**Friedel-oscillation force on subsurface layers of a simple metal**

**Statement**

An electron gas of bulk density n₀ and Fermi wave number kF = (3π²n₀)^(1/3) is bounded by a planar barrier at z = 0. The z axis points into the metal. Write q = 2kF. Deep inside, the density differs from n₀ by

δn(z) = 3n₀ cos(qz + φ)/(qz)² + O(z⁻³),   (1)

where φ is twice the reflection phase at kF. An ion of valence Z with an empty core of radius rc, placed at depth z, feels the force

F(z) = −(3Ze²n₀/ε₀) cos(q rc) sin(qz + φ)/(q³z²) + O(z⁻³).   (2)

A positive F points into the metal and a negative F towards the surface. SI units are used and e > 0; in Gaussian units e²/ε₀ becomes 4πe², and the prefactor becomes 12πZe²n₀. Since n₀ = kF³/(3π²), the same force reads

F(z) = −[Ze²/(8π²ε₀)] cos(q rc) sin(qz + φ)/z² + O(z⁻³).   (3)

If every layer is held at its lattice plane by a spring of constant K, the gap d between layers at depths z and z + d changes by

Δd = −[Ze² cos(q rc)/(4π²ε₀K z²)] sin(qd/2) cos(qz + φ + qd/2) + O(z⁻³).   (4)

For a given phase qz + φ and a given sign of cos(q rc), the leading term depends on d through qd modulo 2π. It can have either sign, so a gap can expand as well as contract.

**Premises**

P1. The electrons are independent and fill all states up to the Fermi energy at zero temperature, with two spins per orbital state. Their potential is zero for z > 0 and V₀ = ħ²k₀²/(2m) for z < 0, with k₀ > kF. The hard wall is the limit k₀ → ∞.

P2. A positive background of density n₀ fills z > z_b. The position z_b is fixed by neutrality of the whole system.

P3. The ion is a test charge: it leaves the density of P1 unchanged, and all other ions are represented by the background. The ion attracts an electron at distance r with the potential energy v(r) = −Ze²/(4πε₀r) for r > rc and v(r) = 0 for r < rc. Its interaction with the background is the Coulomb repulsion of a point charge Ze.

P4. The ion core lies inside both the flat potential and the background: z − rc > 0 and z − rc > z_b.

P5. For the relaxation, each ion has a restoring force −Ku for a displacement u along z, and F is taken at the undisplaced position.

**Proof of the density tail (1)**

Step 1: the states. For 0 < k ≤ kF the wave function normal to the surface is proportional to sin(kz + δ) inside and to exp(κz) outside, with κ = √(k₀² − k²). Continuity of the logarithmic derivative at z = 0 gives k cot δ = κ. Hence sin δ = k/k₀, or δ(k) = arcsin(k/k₀). The phase in (1) is φ = 2δ(kF) = 2 arcsin(kF/k₀), which is zero for the hard wall.

Step 2: the density. In a box of large length L, the normal states have spacing π/L and interior density (2/L) sin²(kz + δ). For each k, the occupied wave vectors parallel to the surface fill a disc of area π(kF² − k²). With two spins this gives (kF² − k²)/(2π) electrons per unit surface area. In the limit L → ∞,

n(z) = (1/π²) ∫₀^kF (kF² − k²) sin²(kz + δ) dk.

Use sin² = (1 − cos)/2. The constant part gives kF³/(3π²) = n₀. With s = k/kF and x = qz, the rest is

δn/n₀ = −(3/2) ∫₀¹ (1 − s²) cos(sx + 2δ) ds.   (5)

Step 3: the expansion. Because δ is odd in s, (5) can be written as

δn/n₀ = −(3/4) ∫₋₁¹ g(s) exp(isx) ds, with g(s) = (1 − s²) exp(2iδ).

The function g is smooth on the closed interval, since kF < k₀. Repeated integration by parts gives

∫₋₁¹ g exp(isx) ds = [g exp(isx)/(ix)] − [g′ exp(isx)/(ix)²] + [g″ exp(isx)/(ix)³] + O(x⁻⁴),

where brackets denote the value at s = 1 minus the value at s = −1. The first bracket vanishes because g(±1) = 0. For the second, g′(1) = −2 exp(iφ) and g′(−1) = 2 exp(−iφ), so with (ix)² = −x² it contributes −4 cos(x + φ)/x². Multiplication by −3/4 gives (1).

The third bracket shows that the x⁻³ term of δn is a combination of cos x and sin x divided by x³. This is used in the next section.

**Proof of the force (2)**

Step 4: one sheet of electrons. Consider a sheet with one electron per unit area at depth z′, and let s = z′ − z now denote its distance from the ion plane. In the sheet, r² = ρ² + s², so ρ dρ = r dr. For a disc of radius P the energy is

w = 2π ∫ v(r) r dr = −(Ze²/2ε₀)[√(P² + s²) − max(|s|, rc)].

The derivative of the square root with respect to s tends to zero as P → ∞. The force on the ion, −∂w/∂z, is therefore

+Ze²/(2ε₀) for z′ > z + rc,
−Ze²/(2ε₀) for z′ < z − rc,
0 for |z′ − z| < rc.

The jump of v at rc is included, because the force was obtained from the energy.

Step 5: electrons and background together. A background sheet repels the ion with the same strength Ze²/(2ε₀) on either side. By P4 the background is uniform for |z′ − z| < rc, so its sheets in this range cancel in pairs. Let δn = n − n₊ be the difference between electron and background density at any z′. Then

F = (Ze²/2ε₀) [∫_{z+rc}^∞ δn dz′ − ∫_{−∞}^{z−rc} δn dz′].

Define N(z) = ∫_z^∞ δn dz′. Neutrality means that the integral of δn over all z′ is zero, so the second integral equals −N(z − rc). Hence

F(z) = (Ze²/2ε₀) [N(z + rc) + N(z − rc)].   (6)

Step 6: the tail of N. Integrating the leading term of (1) by parts gives

∫_z^∞ 3n₀ cos(qz′ + φ)/(qz′)² dz′ = −3n₀ sin(qz + φ)/(q³z²) + O(z⁻³).

The z⁻³ term of δn oscillates with wave number q, by Step 3. One integration by parts shows that its integral is O(z⁻³). The remaining O(z⁻⁴) part also integrates to O(z⁻³). Therefore

N(z) = −3n₀ sin(qz + φ)/(q³z²) + O(z⁻³).

Step 7: the core factor. At fixed rc, 1/(z ± rc)² = 1/z² + O(z⁻³). Moreover

sin(qz + φ + q rc) + sin(qz + φ − q rc) = 2 sin(qz + φ) cos(q rc).

Inserting both in (6) gives (2). Since n₀/q³ = 1/(24π²), (3) follows.

**Signs and pattern of the relaxation**

Let θ = qz + φ. At large depth, wherever |cos(q rc) sin θ| stays above a fixed positive number, the leading term decides the sign. The ion is then pushed into the metal if cos(q rc) sin θ < 0 and towards the surface if cos(q rc) sin θ > 0.

For layers of equal spacing d, θ grows by qd from one layer to the next. If qd is an even multiple of π, the leading forces share one sign. If qd is an odd multiple of π, their signs alternate. In both cases sin θ and cos(q rc) are taken as nonzero.

By P5 the displacement is u = F/K, so the change of a gap is

Δd = [F(z + d) − F(z)]/K.

At fixed d, 1/(z + d)² = 1/z² + O(z⁻³), and

sin(θ + qd) − sin θ = 2 sin(qd/2) cos(θ + qd/2).

With (3) this gives (4). Adding 2π to qd reverses both sin(qd/2) and cos(θ + qd/2), so their product is unchanged. Adding π to θ reverses the product. Hence both signs of Δd are possible if cos(q rc) ≠ 0 and qd is not a multiple of 2π. If qd is a multiple of 2π, the leading term vanishes.

**Closed form for the hard wall**

For φ = 0, integral (5) is elementary:

δn/n₀ = 3 cos x/x² − 3 sin x/x³.

Let Si be the sine integral, Si(x) = ∫₀ˣ (sin t/t) dt, and define

J(x) = ½[cos x/x − sin x/x² − π/2 + Si(x)].

Differentiation gives J′(x) = −cos x/x² + sin x/x³, and J(∞) = 0 because Si(∞) = π/2. Thus for depths inside the background N(z) = (3n₀/q) J(qz), and (6) becomes

F(z) = [3Ze²n₀/(2ε₀q)] [J(qz + q rc) + J(qz − q rc)].   (7)

As x → 0, J(x) → −π/4. The wall therefore removes 3πn₀/(4q) electrons per unit area relative to a uniform density n₀ filling z > 0. Neutrality places the background edge at z_b = 3π/(4q) = 3π/(8kF).

**Numerical illustration: a model of Mg(10-10)**

The model metal has an assumed ideal hexagonal close-packed structure with assumed lattice parameter a = 0.32 nm, assumed valence Z = 2 and assumed core radius rc = 0.07 nm. The surface is an assumed hard wall, so φ = 0, and the assumed spring constant is K = 40 N/m per ion. The results belong to this model.

Geometry. The ideal axial ratio is c/a = √(8/3), and the cell of volume (√3/2)a²c holds two ions. Hence n₀ = √2 Z/a³. The (10-10) planes contain the c axis and a close-packed row of the basal plane. Rows of one basal layer are h = (√3/2)a apart. The ions of the next basal layer lie above triangle centres, at distance h/3 from a row. The gaps normal to the surface therefore alternate between h/3 and 2h/3.

The crystal is cut through a wide gap, and the background edge is put in the middle of that gap. The layers then lie at z_b + h/3, z_b + 2h/3, z_b + 4h/3, z_b + 5h/3 and so on. Layers 5, 6 and 7 lie at z_b + 7h/3, z_b + 8h/3 and z_b + 10h/3.

Values. The density is n₀ = 86.3 nm⁻³, which gives kF = 13.7 nm⁻¹ and z_b = 0.0862 nm. The core factor is cos(q rc) = −0.337. The phase advance is 2.53 rad across a narrow gap and 5.05 rad across a wide one.

| Layer | Depth z (nm) | qz modulo 2π (rad) | F from (7) (eV/nm) | Leading term of (2) (eV/nm) |
|---|---|---|---|---|
| 5 | 0.733 | 1.19 | 0.334 | 0.267 |
| 6 | 0.825 | 3.71 | −0.211 | −0.123 |
| 7 | 1.01 | 2.48 | 0.0534 | 0.0926 |

The difference between the last two columns is the O(z⁻³) remainder in (2). Both columns give the same signs: layers 5 and 7 are pushed into the metal, and layer 6 is pushed towards the surface.

The force F on an ion is plotted against its depth z, from (7) and from the leading term of (2), for the hard wall with a = 0.32 nm, Z = 2 and rc = 0.07 nm; the markers show layers 5, 6 and 7, from left to right. Both curves oscillate about zero with an amplitude that falls with depth. The full result crosses zero at a slightly smaller depth than the leading term, but at the three marked layers the two have the same sign.

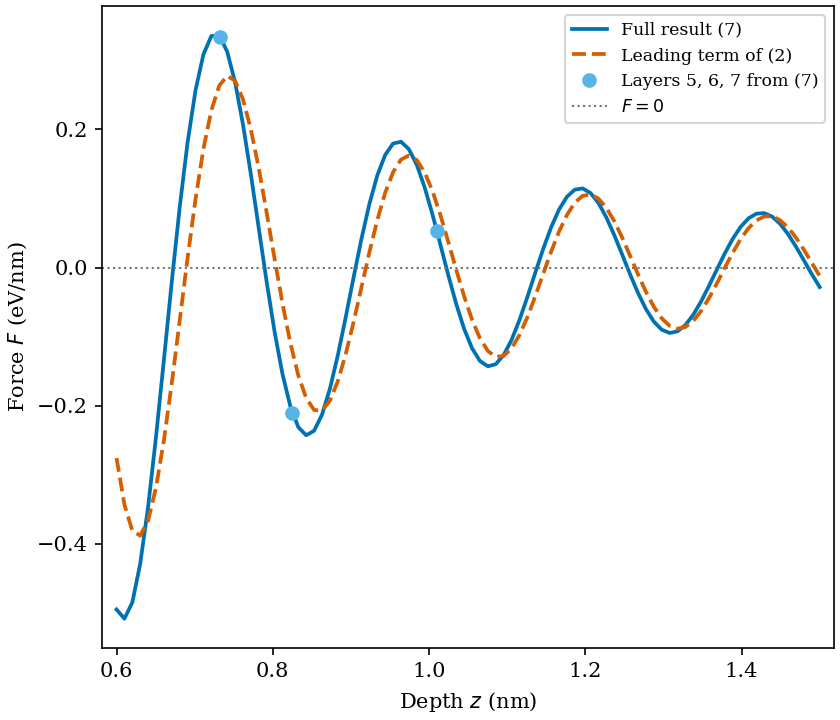

With the forces from (7) and u = F/K, the narrow gap between layers 5 and 6 changes by −2.18 pm, a contraction. The wide gap between layers 6 and 7 changes by 1.06 pm, an expansion. Within this one model, the oscillating force thus produces both signs of relaxation.